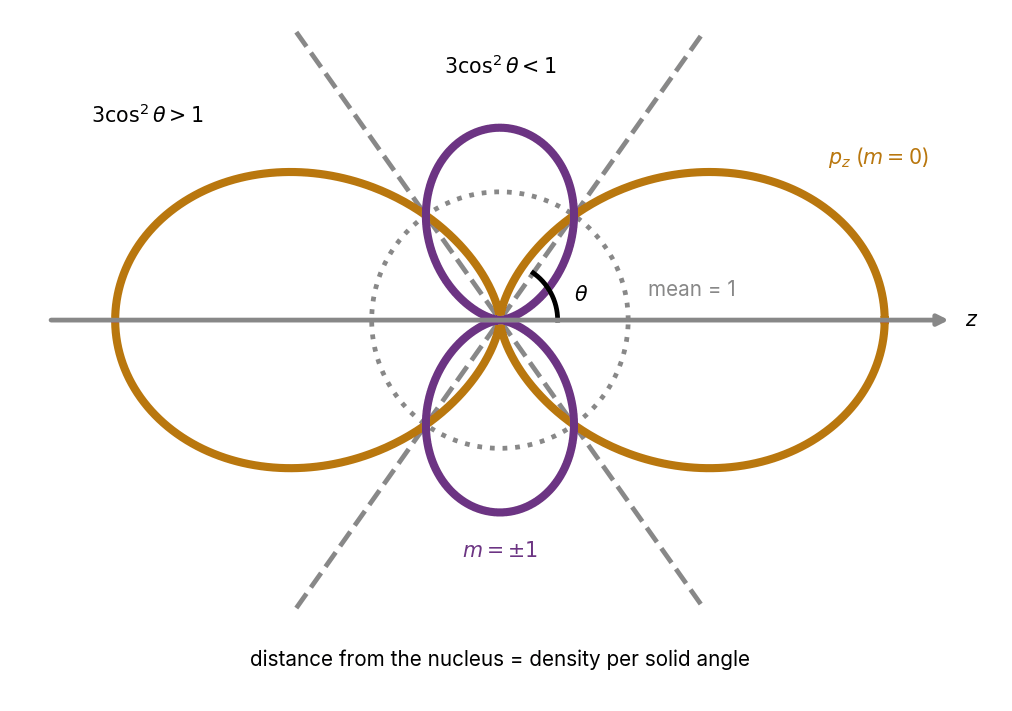

**Figure 1.** Angular density of one p electron with $m=0$ (orange) or with $m=+1$ or $-1$ (purple), in a plane containing the $z$ axis. The distance from the nucleus to a curve is the density per solid angle, relative to its average over all directions (dotted circle). Rotation about $z$ gives the full distributions. On the dashed lines, $3\cos^2\theta=1$. The curves are exact angular functions, not contours of constant density.

Each orbital has the higher density in its own range of directions: $p_z$ around the axis, the $m=\pm1$ ring around the equator. The lead changes where the orange and purple curves cross, on the dashed lines. Since equal steps in $\cos\theta$ cover equal solid angles, the ring leads over a fraction $1/\sqrt3\approx0.58$ of all directions.

The electric field gradient at the nucleus, $V_{zz}$, nevertheless favours $p_z$. Each direction contributes with weight $3\cos^2\theta-1$, which averages to zero over a sphere, so only departures from the dotted circle count. Along $z$, the orange curve lies 2 units outside the circle and the purple curve 1 unit inside. The vertical direction through the nucleus gives the same ratio, with both departures reversed. In fact, the ring's departure is $-\tfrac12$ times that of $p_z$ at every angle. For a common nonrelativistic radial function, the gradients must therefore have the same ratio: in atomic units, $V_{zz}=-\tfrac45\langle r^{-3}\rangle$ for $p_z$ and $+\tfrac25\langle r^{-3}\rangle$ for the ring, where $r$ is the electron's distance from the nucleus. Thus $p_z$ gives the strongest gradient and the ring a positive one. For no gradient at all, the best choice is one electron in each of $m=0,+1,-1$: the two ring electrons together cancel the one in $p_z$.